Dear colleague,

In the Ginzburg–Landau model stated below, the nucleation temperature of your film is fixed by the lowest level of a particle in a box with Robin walls, so I begin with the spectrum of that box.

**1. Premises**

Take a nonrelativistic particle of mass $m$ on $0\le x\le L$, with no potential inside. With $\lambda=2mE/\hbar^2$ the eigenvalue problem is

$$-\psi''=\lambda\psi,\qquad \psi'(0)=g\,\psi(0),\qquad \psi'(L)=-g\,\psi(L). \tag{1}$$

The inverse length $g$ is real and independent of energy. The signs are chosen so that the outward derivative equals $-g\psi$ at both walls. For $g\ne0$ I define the extrapolation length $b=1/g$. The tangent to $\psi$ at the left wall, $\psi(0)(1+x/b)$, vanishes at $x=-b$, which is outside the box for $b>0$.

For two functions $\phi$ and $\psi$ obeying the wall conditions, $\phi^*\psi'-\phi'^*\psi$ vanishes at each wall because $g$ is real. Thus (1) is a regular self-adjoint Sturm–Liouville problem with separated boundary conditions. By the Sturm–Liouville theorem its eigenvalues are real and simple, $\lambda_0<\lambda_1<\dots$, and its eigenfunctions form a complete orthogonal set. The eigenfunction $\psi_n$ can be taken real and has $n$ zeros inside the box. It cannot vanish at a wall, since (1) would then make its slope vanish there too and force $\psi_n\equiv0$.

**2. Sign, monotonicity and parity**

Multiply the differential equation by a normalised $\psi_n$, integrate by parts and insert the wall conditions:

$$\lambda_n=\int_0^L\psi_n'^2\,dx+g\left[\psi_n(0)^2+\psi_n(L)^2\right]. \tag{2}$$

For $g>0$ every level is therefore positive, and a negative level requires $g<0$.

Next let $\psi$ and $\tilde\psi$ be the $n$th eigenfunctions for $g$ and $\tilde g$. Integrating $\tilde\psi\psi''-\psi\tilde\psi''$ over the box gives

$$(\tilde\lambda-\lambda)\int_0^L\psi\tilde\psi\,dx=(\tilde g-g)\left[\psi(0)\tilde\psi(0)+\psi(L)\tilde\psi(L)\right].$$

Dividing by $\tilde g-g$ and letting $\tilde g\to g$, we find for normalised functions

$$\frac{d\lambda_n}{dg}=\psi_n(0)^2+\psi_n(L)^2>0. \tag{3}$$

Every level rises strictly with $g$.

The reflection $x\to L-x$ exchanges the two wall conditions and leaves the differential equation unchanged. Because the eigenvalues are simple, each eigenfunction is even or odd in $y=x-L/2$. It then suffices to impose the condition at $x=L$, that is, at $y=L/2$.

**3. Positive levels**

Put $\lambda=k^2$ with $k>0$. For the even solution $\cos ky$ the wall condition reads $-k\sin(kL/2)=-g\cos(kL/2)$. For the odd solution $\sin ky$ it reads $k\cos(kL/2)=-g\sin(kL/2)$. The wall values are nonzero, so we may divide by them:

$$k\tan\frac{kL}{2}=g\quad(\text{even}),\qquad k\cot\frac{kL}{2}=-g\quad(\text{odd}),\qquad E=\frac{\hbar^2k^2}{2m}. \tag{4}$$

To attach the label $n$ to these roots, write the solution as $\cos(kx-\delta)$ with $|\delta|<\pi/2$. The left wall requires $\tan\delta=g/k$. The right wall requires $\tan(kL-\delta)=g/k$, so $kL-\delta$ and $\delta$ differ by a multiple of $\pi$:

$$k_nL=n\pi+2\delta_n,\qquad \delta_n=\arctan\frac{g}{k_n}. \tag{5}$$

Across the box the phase $kx-\delta$ runs from $-\delta$ to $n\pi+\delta$ and passes $n$ odd multiples of $\pi/2$. The integer in (5) is therefore the number of zeros. At the centre the phase is $n\pi/2$, so the parity is $(-1)^n$.

For $n\ge2$ the continuous function $kL-n\pi-2\arctan(g/k)$ is negative at $kL=(n-1)\pi$ and positive at $kL=(n+1)\pi$. It has a root between these points, and a single one, since a single eigenfunction has $n$ zeros. Hence all levels with $n\ge2$ are positive for every real $g$, and at most two levels can be negative.

**4. Zero and negative levels**

At $\lambda=0$ the even solution is a constant, which satisfies the wall condition if $g=0$. The odd solution is $y$, which satisfies it if $1=-gL/2$, that is, if $gL=-2$.

For $\lambda=-\kappa^2$ with $\kappa>0$ the solutions are $\cosh\kappa y$ and $\sinh\kappa y$. The wall condition gives

$$\kappa\tanh\frac{\kappa L}{2}=-g\quad(\text{even}),\qquad \kappa\coth\frac{\kappa L}{2}=-g\quad(\text{odd}),\qquad E=-\frac{\hbar^2\kappa^2}{2m}. \tag{6}$$

With $u=\kappa L/2$ these become $u\tanh u=-gL/2$ and $u\coth u=-gL/2$. The function $u\tanh u$ is a product of two positive increasing factors and rises from $0$ to infinity. The even equation thus has one root for each $g<0$. The function $u\coth u$ starts at $1$, is unbounded, and increases because

$$\frac{d}{du}(u\coth u)=\frac{\sinh 2u-2u}{2\sinh^2u}>0.$$

The odd equation thus has one root for $gL<-2$ and none otherwise. Together with the zero-energy solutions this gives the full count:

| Wall parameter | Two lowest levels |
|---|---|
| $g>0$ | $0<E_0<E_1$ |
| $g=0$ | $0=E_0<E_1$ |
| $-2<gL<0$ | $E_0<0<E_1$ |
| $gL=-2$ | $E_0<E_1=0$ |
| $gL<-2$ | $E_0<E_1<0$ |

**5. The wall-bound pair**

Let $\gamma=-g>0$. On a half-line $x\ge0$ the function $e^{-\gamma x}$ satisfies the left wall condition and has energy $-\hbar^2\gamma^2/2m$. The negative-energy states of the box are proportional to $e^{-\kappa x}\pm e^{-\kappa(L-x)}$, the even and odd combinations of such functions bound to the two walls.

For $\gamma L>2$, equations (6) can be rearranged as

$$\kappa_{0,1}=\gamma\,\frac{1\pm e^{-\kappa_{0,1}L}}{1\mp e^{-\kappa_{0,1}L}},$$

with the upper signs for the even state. It follows that $\kappa_1<\gamma<\kappa_0$, so the two levels lie on either side of the single-wall energy.

Now let $\gamma L\to\infty$. Both roots $u$ grow without bound, by the monotonicity just shown, and so $\kappa/\gamma=1\pm2e^{-\kappa L}+O(e^{-2\kappa L})$ tends to $1$. Then $(\kappa-\gamma)L$ is of order $\gamma Le^{-\kappa L}$ and tends to zero. We may therefore replace $e^{-\kappa L}$ by $e^{-\gamma L}[1+O(\gamma Le^{-\gamma L})]$. Squaring $\kappa$ gives

$$E_{0,1}=-\frac{\hbar^2g^2}{2m}\left[1\pm4e^{-|g|L}+O\!\left(|g|L\,e^{-2|g|L}\right)\right]. \tag{7}$$

At fixed $g<0$ and growing $L$, both levels tend to $-\hbar^2g^2/2m$. To leading order their splitting is

$$E_1-E_0\simeq\frac{4\hbar^2g^2}{m}\,e^{-|g|L}. \tag{8}$$

**6. The Neumann limit and the high levels**

At $g=0$ the slope vanishes at the walls. The eigenfunctions are $\cos(n\pi x/L)$ with $n=0,1,2,\dots$, and the Neumann energies are $E_n^{\rm N}=\hbar^2n^2\pi^2/2mL^2$. After normalisation the squared wall value is $1/L$ for $n=0$ and $2/L$ for $n\ge1$. By (3), the shift to first order in $g$ is $\hbar^2g/(mL)$ for the ground level and $2\hbar^2g/(mL)$ for each excited level.

To carry the ground level one order further, put $s=\lambda_0L^2/4$. The even equations in (4) and (6) have the same expansion, $s+s^2/3+O(s^3)=gL/2$. Inverting it gives $s=gL/2-(gL)^2/12+O(g^3L^3)$, so for either sign of $g$

$$\lambda_0=\frac{2g}{L}\left[1-\frac{gL}{6}+O(g^2L^2)\right]. \tag{9}$$

For the high levels, fix $g$ at any value and let $n$ grow. Equation (5) says $n\pi/L=k_n-2\delta_n/L$, and squaring it yields

$$k_n^2-\left(\frac{n\pi}{L}\right)^2=\frac{4k_n\delta_n}{L}-\frac{4\delta_n^2}{L^2}.$$

Once $k_n>|g|$ we can expand $\delta_n=g/k_n-g^3/3k_n^3+\dots$. The right side becomes $4g/L-(4g^2/L^2)(1+gL/3)/k_n^2+O(k_n^{-4})$. It is bounded, so $k_n^2=(n\pi/L)^2[1+O(n^{-2})]$, and

$$E_n-E_n^{\rm N}=\frac{2\hbar^2g}{mL}-\frac{2\hbar^2g^2}{m\pi^2n^2}\left(1+\frac{gL}{3}\right)+O(n^{-4}). \tag{10}$$

The high levels are thus displaced from their Neumann values by the constant $2\hbar^2g/(mL)$ as $n\to\infty$, upwards for $g>0$ and downwards for $g<0$.

**7. The Dirichlet limit**

Now fix $n$ and let $|g|\to\infty$, that is, $b\to0$. For $k>0$ we have $\arctan(g/k)=\pm\pi/2-\arctan(kb)$, where the sign is that of $g$. Equation (5) becomes

$$k_nL+2\arctan(k_nb)=j\pi,$$

with $j=n+1$ for $g>0$, and $j=n-1$ for $g<0$ and $n\ge2$. Since $k_nL<(n+1)\pi$, the product $k_nb$ tends to zero, and expanding the arctangent gives

$$k_n=\frac{j\pi}{L+2b}+O\!\left(\frac{b^3}{L^4}\right),\qquad j=1,2,\dots \tag{11}$$

To this order the levels are those of a hard-walled box of width $L+2b$. At the same time the wall value $\cos\delta_n$ tends to zero, which is the Dirichlet condition.

For $g\to+\infty$, level $n$ rises to the Dirichlet energy $\hbar^2(n+1)^2\pi^2/2mL^2$. For $g\to-\infty$, the two wall-bound levels fall to $-\infty$ according to (7). The remaining levels, $n=2,3,\dots$, then reproduce the whole Dirichlet spectrum with $j=n-1$.

**8. From the box to the film**

Let $\psi$ now be the superconducting order parameter of a laterally infinite film of thickness $L$, with two identical faces and no magnetic field. As the premise for all temperatures considered, I take the part of the Ginzburg–Landau free energy per unit area that is quadratic in $\psi$ to be

$$F_2=A\int_0^L\left[\left(\frac{T}{T_c}-1\right)|\psi|^2+\xi^2|\psi'|^2\right]dx+\frac{A\xi^2}{b}\left[|\psi(0)|^2+|\psi(L)|^2\right].$$

Here $T_c$ is the bulk transition temperature and $A$ is a positive constant. The coherence-length parameter $\xi$ and the de Gennes extrapolation length $b$ are independent of temperature and thickness. I define the nucleation temperature $T_*$ as the temperature at which $F_2$ ceases to be positive definite on cooling. A variation along the film with wave number $q$ would add the positive term $A\xi^2q^2|\psi|^2$ to the free-energy density, so the first unstable mode is laterally uniform.

Varying $\psi^*$ and integrating by parts leaves the surface terms $A\xi^2[\psi'(L)+\psi(L)/b]\,\delta\psi^*(L)$ and $A\xi^2[-\psi'(0)+\psi(0)/b]\,\delta\psi^*(0)$. They vanish for arbitrary variations when the wall conditions of (1) hold with $g=1/b$. Expand $\psi=\sum_nc_n\psi_n$ in the orthonormal box eigenfunctions. The integration by parts that led to (2) then gives

$$F_2=A\sum_n\left(\frac{T}{T_c}-1+\xi^2\lambda_n\right)|c_n|^2.$$

The coefficient with $n=0$ is the smallest. If $\xi^2\lambda_0\ge1$, it is positive at every $T>0$ and there is no nucleation. In what follows I assume $\xi^2\lambda_0<1$. This coefficient then changes sign first on cooling, so

$$T_*=T_c\left(1-\xi^2\lambda_0\right). \tag{12}$$

For $b>0$, equations (3) and (11) give $0<\lambda_0<\pi^2/L^2$. Hence $T_*$ lies between $T_c$ and the Dirichlet value $T_{\rm D}=T_c(1-\pi^2\xi^2/L^2)$. For $b<0$ the lowest level is negative and $T_*$ exceeds $T_c$ at every thickness. By (7) it then approaches $T_\infty=T_c(1+\xi^2/b^2)$ from above as the film thickens. For $L\ll|b|$ and either sign of $b$, provided $\xi^2\lambda_0<1$, equation (9) gives

$$T_*\simeq T_c\left[1-\frac{2\xi^2}{bL}\left(1-\frac{L}{6b}\right)\right]. \tag{13}$$

If you know $T_c$ and $\xi$ and read a temperature with $T_{\rm D}<T_*<T_c$, equations (4) and (12) give you the extrapolation length directly:

$$b=\frac1k\cot\frac{kL}{2},\qquad k=\frac1\xi\sqrt{1-\frac{T_*}{T_c}}. \tag{14}$$

**9. Numerical illustration**

In place of your niobium film I take a model film with the assumed parameters $T_c$ = 9 K, $\xi$ = 10 nm and $|b|$ = 100 nm. The results belong to this model and are not measured properties of niobium. Solving the even equation of (4) for $b>0$ and that of (6) for $b<0$, and inserting the root in (12), gives:

| $L$ (nm) | $T_{\rm D}$ (K) | $T_*$ for $b>0$ (K) | $T_*$ for $b<0$ (K) |
|---|---|---|---|
| 50 | 5.447 | 8.668 | 9.392 |
| 100 | 8.112 | 8.846 | 9.214 |
| 300 | 8.901 | 8.961 | 9.105 |
| 600 | 8.975 | 8.986 | 9.091 |

For the thinnest film, the expansion (13) gives 8.670 K for $b>0$ and 9.390 K for $b<0$. Both values reproduce the shift from $T_c$ to within one per cent.

The thickness $L$ varies continuously in the figure, with $T_c$ = 9 K, $\xi$ = 10 nm and $|b|$ = 100 nm held fixed. For $b>0$ the nucleation temperature stays between $T_{\rm D}$ and $T_c$, while for $b<0$ it lies above $T_c$ and falls towards $T_\infty$ as the film thickens. For $b<0$ I also plot the temperature $T_c(1-\xi^2\lambda_1)$ at which the coefficient of the lowest odd mode changes sign; it crosses $T_c$ at $L=2|b|$ and approaches $T_\infty$ from below.

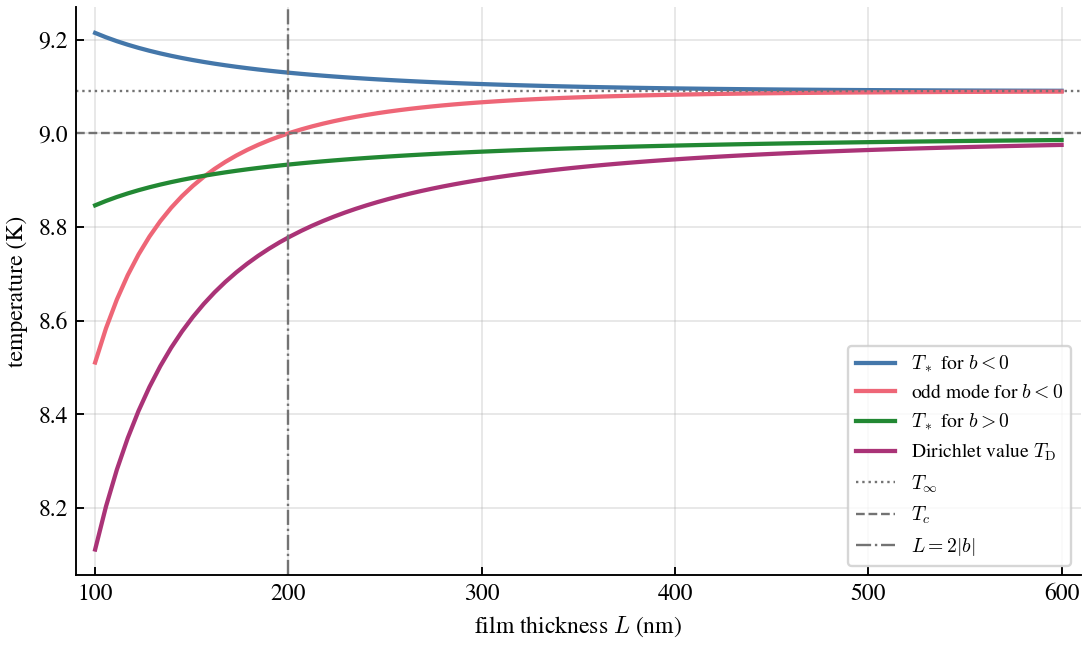

For $b<0$ the second wall-bound state exists above the thickness $2|b|$ = 200 nm, and the thick-film limit is $T_\infty$ = 9.090 K. In the thickest film, the coefficient of the odd mode in $F_2$ changes sign 0.001786 K below $T_*$. The asymptotic splitting (8), which in temperature reads $8T_c(\xi/b)^2e^{-L/|b|}$, gives 0.001785 K.

Finally, keep the assumed $T_c$ and $\xi$ but treat $b$ as unknown, and suppose you read $T_*$ = 8.8 K on a film 100 nm thick. This made-up reading lies between $T_{\rm D}$ and $T_c$, so (14) applies and gives $kL$ = 1.49 and an extrapolation length $b$ = 72.7 nm.

With best regards